# N₂ and O₂ on one reduced vapour-pressure curve

## Claim and conventions

I treat N₂ and O₂ as structureless particles of mass $m$ with pair potential $u(r)=\varepsilon F(r/\sigma)$. The function $F$ is the same for both fluids; $\varepsilon$, $\sigma$ and $m$ differ. The total potential energy $U$ is the sum over pairs, $k$ is Boltzmann's constant, $\beta=1/kT$ and $\rho=N/V$. Reduced quantities are

$$T^*=\frac{kT}{\varepsilon},\quad \rho^*=\rho\sigma^3,\quad P^*=\frac{P\sigma^3}{\varepsilon},\quad \Lambda=\frac{h}{\sigma\sqrt{m\varepsilon}} .$$

Let $\mathbf f$ be the total force vector on one particle and $\Phi(T^*,\rho^*)=\langle|\mathbf f|^2\rangle\sigma^2/\varepsilon^2$ its reduced classical mean square. I want to show that the Helmholtz energy per particle is

$$\frac{A}{N}=\frac{A_{\rm cl}}{N}+\frac{\hbar^2\langle|\mathbf f|^2\rangle}{24\,m(kT)^2}+O(\hbar^4), \tag{1}$$

and that the pressure of a homogeneous phase is therefore

$$P^*=P_0^*(T^*,\rho^*)+\frac{\Lambda^2\rho^{*2}}{96\pi^2T^{*2}}\frac{\partial\Phi}{\partial\rho^*}+O(\Lambda^4). \tag{2}$$

For coexisting liquid (l) and gas (g), the claim is

$$P^*_{\rm sat}=P^*_{0,\rm sat}(T^*)+\frac{\Lambda^2}{96\pi^2T^{*2}}\,\frac{\Phi_l-\Phi_g}{1/\rho_g^*-1/\rho_l^*}+O(\Lambda^4). \tag{3}$$

The functions $P_0^*$, $\Phi$ and $P^*_{0,\rm sat}$ depend on $F$, but not on $\varepsilon$, $\sigma$ or $m$.

## Route 1: rescale the Hamiltonian, then expand the Bloch equation

**Scaling.** I put $\mathbf r_i=\sigma\mathbf x_i$ and collect the coordinates of all particles in $x$. Then $H=\varepsilon\hat h$ with

$$\hat h=-\frac{\eta^2}{2}\nabla^2+U^*(x),\qquad \eta=\frac{\hbar}{\sigma\sqrt{m\varepsilon}}=\frac{\Lambda}{2\pi},\qquad U^*=\sum_{i<j}F(x_{ij}).$$

The box volume becomes $V/\sigma^3=N/\rho^*$. With $b=1/T^*$ and Boltzmann statistics, $Z=\mathrm{Tr}\,e^{-b\hat h}/N!$. It contains $T^*$, $\rho^*$, $\Lambda$ and $N$, and no other parameter.

**Expansion.** I take the trace in plane waves with reduced momentum $q$, and for a large box I replace the momentum sum by an integral. Writing

$$e^{-b\hat h}e^{iq\cdot x/\eta}=e^{iq\cdot x/\eta}\,e^{-b(q^2/2+U^*)}\,w ,$$

I differentiate with respect to $b$ and obtain

$$\partial_b w=e^{bU^*}\left[i\eta\,q\cdot\nabla+\tfrac12\eta^2\nabla^2\right]\left(e^{-bU^*}w\right),\qquad w(b=0)=1 .$$

Now $w=1+\eta w_1+\eta^2w_2+\dots$. The first order gives $\partial_bw_1=-ib\,q\cdot\nabla U^*$, so

$$w_1=-\tfrac{i}{2}b^2\,q\cdot\nabla U^* .$$

The second order is

$$\partial_bw_2=\tfrac12b^2(q\cdot\nabla)^2U^*-\tfrac12b^3(q\cdot\nabla U^*)^2-\tfrac12b\nabla^2U^*+\tfrac12b^2|\nabla U^*|^2,$$

which integrates to

$$w_2=\tfrac{b^3}{6}(q\cdot\nabla)^2U^*-\tfrac{b^4}{8}(q\cdot\nabla U^*)^2-\tfrac{b^2}{4}\nabla^2U^*+\tfrac{b^3}{6}|\nabla U^*|^2 .$$

**Averages.** The Gaussian momentum weight has $\langle q_\alpha q_\gamma\rangle=\delta_{\alpha\gamma}/b$. Hence $w_1$ averages to zero and

$$\overline{w_2}=-\tfrac{b^2}{12}\nabla^2U^*+\tfrac{b^3}{24}|\nabla U^*|^2 .$$

In a periodic box, integration by parts against $e^{-bU^*}$ gives $\langle\nabla^2U^*\rangle=b\langle|\nabla U^*|^2\rangle$. The configurational average of $w_2$ is thus $-b^3\langle|\nabla U^*|^2\rangle/24=-b^3N\Phi/24$.

From $A/\varepsilon=-T^*\ln Z$ I get

$$\frac{A}{N\varepsilon}=T^*\ln\Lambda^3+a_0(T^*,\rho^*)+\frac{\Lambda^2\Phi}{96\pi^2T^{*2}}+O(\Lambda^4). \tag{4}$$

The logarithm comes from the phase-space factor $(2\pi\eta)^{-1}=\Lambda^{-1}$ of each coordinate. Restoring units in the last term gives (1), and $P^*=\rho^{*2}\,\partial(A/N\varepsilon)/\partial\rho^*$ gives (2).

**Coexistence.** At given $T^*$ and $P^*$, the reduced Gibbs energy per particle is the minimum over $v^*=1/\rho^*$ of $A/(N\varepsilon)+P^*v^*$. The derivative with respect to $v^*$ vanishes at the minimum. A small added term $\delta a$ in the Helmholtz energy therefore changes the Gibbs energy by $\delta a$, evaluated at the unperturbed volume. The term $T^*\ln\Lambda^3$ is equal in both phases and cancels. What remains of the equality of Gibbs energies is

$$v_l^*\,\delta P^*+\delta a_l=v_g^*\,\delta P^*+\delta a_g ,$$

so $\delta P^*=(\delta a_l-\delta a_g)/(v_g^*-v_l^*)$, which is (3).

**Check on an exact spectrum.** For one coordinate with $\hat h=-\tfrac12\eta^2\,d^2/dx^2+\tan^2x$ on $|x|<\pi/2$, the Pöschl–Teller levels are $\tfrac12\eta^2[(n+s)^2-s(s-1)]$, where $s(s-1)=2/\eta^2$ and $s>1$. At $T^*=1$ and $\eta=$ 0.05, the level sum gives $(A-A_{\rm cl})/(\varepsilon\eta^2)=$ 0.2749. The mean-square-force formula gives 0.2749.

## Route 2: work identities, then fluctuating paths

Here I leave the coordinates unscaled. I obtain the variables from derivatives of $A$ and the coefficient from imaginary-time paths.

**Three work identities.** For any parameter $\lambda$ of $H$, $\partial A/\partial\lambda=\langle\partial H/\partial\lambda\rangle$ at fixed $T$ and $V$. Let $K$ be the mean kinetic energy and $W=\langle\sum_{i<j}r_{ij}u'(r_{ij})\rangle$. Then

$$\varepsilon\,\partial_\varepsilon A=\langle U\rangle,\qquad m\,\partial_mA=-K,\qquad \sigma\,\partial_\sigma A=-W .$$

**Two more relations.** The Gibbs–Helmholtz relation reads $K+\langle U\rangle=A-T\partial_TA$. For the pressure I stretch the periodic box, with side $L$ and $\mathbf r_i=L\mathbf s_i$. The kinetic operator scales as $L^{-2}$ and the pair distances as $L$, so

$$3\,\partial_{\ln V}A=L\,\partial_LA=-2K+W .$$

Eliminating $K$, $\langle U\rangle$ and $W$ leaves two linear equations:

$$(\varepsilon\partial_\varepsilon-m\partial_m+T\partial_T)A=A,\qquad (\sigma\partial_\sigma+3\,\partial_{\ln V}-2m\partial_m)A=0. \tag{5}$$

The first says that $A$ is multiplied by $\lambda$ when $\varepsilon\to\lambda\varepsilon$, $T\to\lambda T$ and $m\to m/\lambda$. The second says that $A$ is unchanged when $\sigma\to\mu\sigma$, $V\to V\mu^3$ and $m\to m/\mu^2$. I choose $\lambda=1/\varepsilon$ and $\mu=1/\sigma$. At fixed $N$ and $\hbar$ this gives

$$A=\varepsilon\,\Psi_N\!\left(\frac{kT}{\varepsilon},\frac{V}{\sigma^3},m\varepsilon\sigma^2\right).$$

The last argument is $h^2/\Lambda^2$. In the thermodynamic limit, $P^*$ is thus a function of $T^*$, $\rho^*$ and $\Lambda$.

**Classical limit.** Equipartition gives $K=\tfrac{3}{2}NkT$. The identity for $m$ then integrates to $A_{\rm cl}=-\tfrac{3}{2}NkT\ln m$ plus a term free of $m$. The pressure is therefore independent of $m$. Since $m$ enters the reduced pressure through $\Lambda$ alone, $P^*$ reduces to $P_0^*(T^*,\rho^*)$.

**Coefficient.** In the path-integral form of $Z$, each Cartesian coordinate follows a closed path of duration $\beta\hbar$. I write it as its time average plus a fluctuation,

$$\xi(\tau)=\sum_{n\ne0}\xi_ne^{i\nu_n\tau},\qquad \nu_n=\frac{2\pi n}{\beta\hbar}.$$

The free-particle weight is $\exp(-\tfrac12\beta m\sum_{n\neq0}\nu_n^2|\xi_n|^2)$, so $\langle|\xi_n|^2\rangle=1/(\beta m\nu_n^2)$ and

$$\langle\xi^2\rangle=2\sum_{n=1}^\infty\frac{\beta\hbar^2}{4\pi^2mn^2}=\frac{\beta\hbar^2}{12m}.$$

I expand $U$ about the path averages. The linear term vanishes because $\xi$ has zero time average. The quadratic term adds $\tfrac12\langle\xi^2\rangle\nabla^2U$, where $\nabla^2$ now acts on all unscaled coordinates. The next cumulants are $O(\hbar^4)$. Hence

$$A-A_{\rm cl}=\frac{\beta\hbar^2}{24m}\langle\nabla^2U\rangle=\frac{\beta^2\hbar^2}{24m}\langle|\nabla U|^2\rangle ,$$

where the second equality is integration by parts with weight $e^{-\beta U}$. Since $\langle|\nabla U|^2\rangle=N\langle|\mathbf f|^2\rangle$, this is (1), and the volume derivative gives (2).

**Coexistence by changing the mass.** Let $\kappa=K/N$ and let $v$ be the volume per particle. At fixed $T$, each phase obeys $d\mu=v\,dP-\kappa\,d\ln m$ for its chemical potential $\mu$. Keeping the two chemical potentials equal gives

$$\frac{dP_{\rm sat}}{d\ln m}=-\frac{\kappa_l-\kappa_g}{v_g-v_l}. \tag{6}$$

The correction in (1) is proportional to $1/m$, so $-m\partial_m$ returns it unchanged. The kinetic energy per particle is therefore $\kappa=\tfrac{3}{2}kT+\hbar^2\langle|\mathbf f|^2\rangle/[24m(kT)^2]$ to this order. I integrate (6) from $m$ to infinite mass, with the volumes and mean forces at their classical values:

$$P_{\rm sat}(m)-P_{\rm sat}(\infty)=\frac{\hbar^2}{24m(kT)^2}\,\frac{\langle|\mathbf f|^2\rangle_l-\langle|\mathbf f|^2\rangle_g}{v_g-v_l}.$$

In reduced units this is (3).

## The two fluids on the curve

I take the Lennard-Jones form $F(x)=4(x^{-12}-x^{-6})$ as the assumed common function. The values of $\varepsilon/k$ and $\sigma$ in the table are assumed model parameters.

| Model fluid | $m$ / amu | $\varepsilon/k$ / K | $\sigma$ / Å | $\Lambda$ |
|---|---|---|---|---|
| N₂ | 28 | 100 | 3.7 | 0.224 |
| O₂ | 32 | 120 | 3.5 | 0.202 |

I compare both at $T^*=$ 0.8, which means 80 K for model N₂ and 96 K for model O₂. For the classical coexistence point I assume $\rho_g^*=$ 0.006, $\rho_l^*=$ 0.8 and $\Phi_l=$ 600. I treat the vapour to leading order in density:

$$P^*_{0,\rm sat}=T^*\rho_g^*,\qquad \Phi_g=\rho_g^*\int_0^\infty F'(x)^2e^{-F(x)/T^*}\,4\pi x^2\,dx .$$

These give $P^*_{0,\rm sat}=$ 0.00480 and $\Phi_g=$ 4.45. Classically, both fluids sit at this one point of the reduced curve. Equation (3) then raises the reduced vapour pressure by 6.18 % for model N₂ and by 5.04 % for model O₂. The shifts are positive because $\Phi_l>\Phi_g$, and their ratio is the ratio of the two $\Lambda^2$. The corrected pressures are 1.39 × 10⁵ Pa and 1.95 × 10⁵ Pa.

The plot below shows the shift from equation (3), relative to $P^*_{0,\rm sat}$, against $\Lambda$ at fixed $T^*=$ 0.8, $\rho_g^*=$ 0.006, $\rho_l^*=$ 0.8 and $\Phi_l=$ 600. Both model fluids lie on the same parabola, which starts from zero in the classical limit $\Lambda\to0$. Model N₂ has the larger $\Lambda$ and therefore the larger shift.

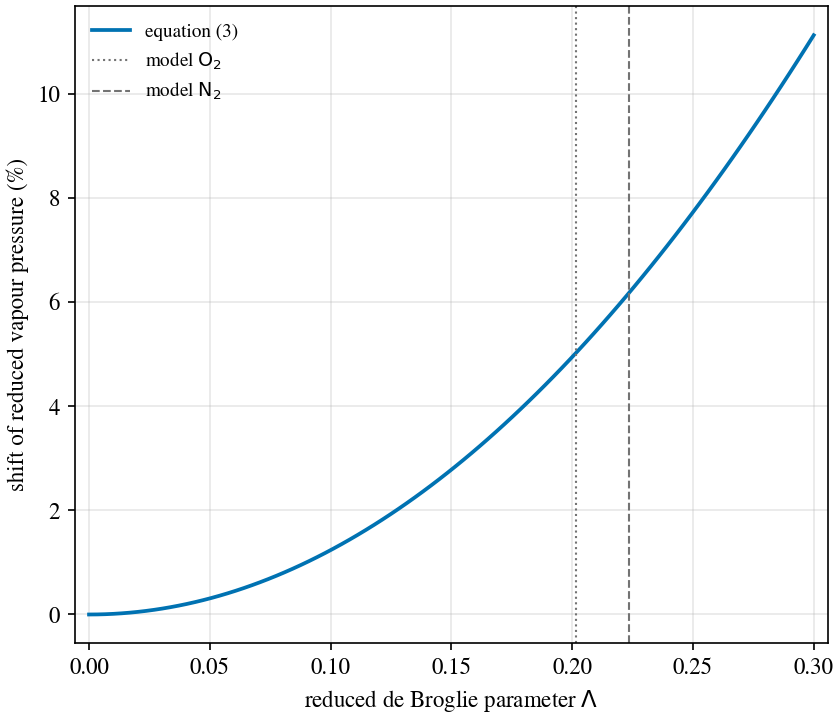

The same classical curve can be drawn without $\varepsilon$ and $\sigma$. The critical conditions $\partial P_0^*/\partial\rho^*=\partial^2P_0^*/\partial\rho^{*2}=0$ contain no fluid parameter, so they fix the same $T_c^*$ and $P_c^*$ for both fluids. Hence $P_{\rm sat}/P_c$ is one function of $T/T_c$ at $\Lambda\to0$.

## What each route assumes

**Both routes** assume structureless particles, additive pair potentials with one common $F$, Boltzmann statistics and a thermodynamic limit. They also need a potential smooth enough for the expansion in $\hbar^2$, and a periodic box or an equivalent loss of boundary terms. Equation (3) further assumes two distinct homogeneous phases with $v_g\ne v_l$, each shifted to first order in $\Lambda^2$.

**Route 1** assumes that the trace may be taken in plane waves with a continuous momentum integral, and that the series for $w$ may be integrated term by term. The scaling comes from a change of variables in the Hamiltonian.

**Route 2** assumes that $A$ is differentiable in $\varepsilon$, $\sigma$, $m$, $T$ and $V$, and that equipartition holds in the classical limit. Its coefficient rests on the path-integral form of $Z$ and on a cumulant expansion in the path fluctuations. Its vapour-pressure shift also needs the coexistence line to continue smoothly from mass $m$ to infinite mass.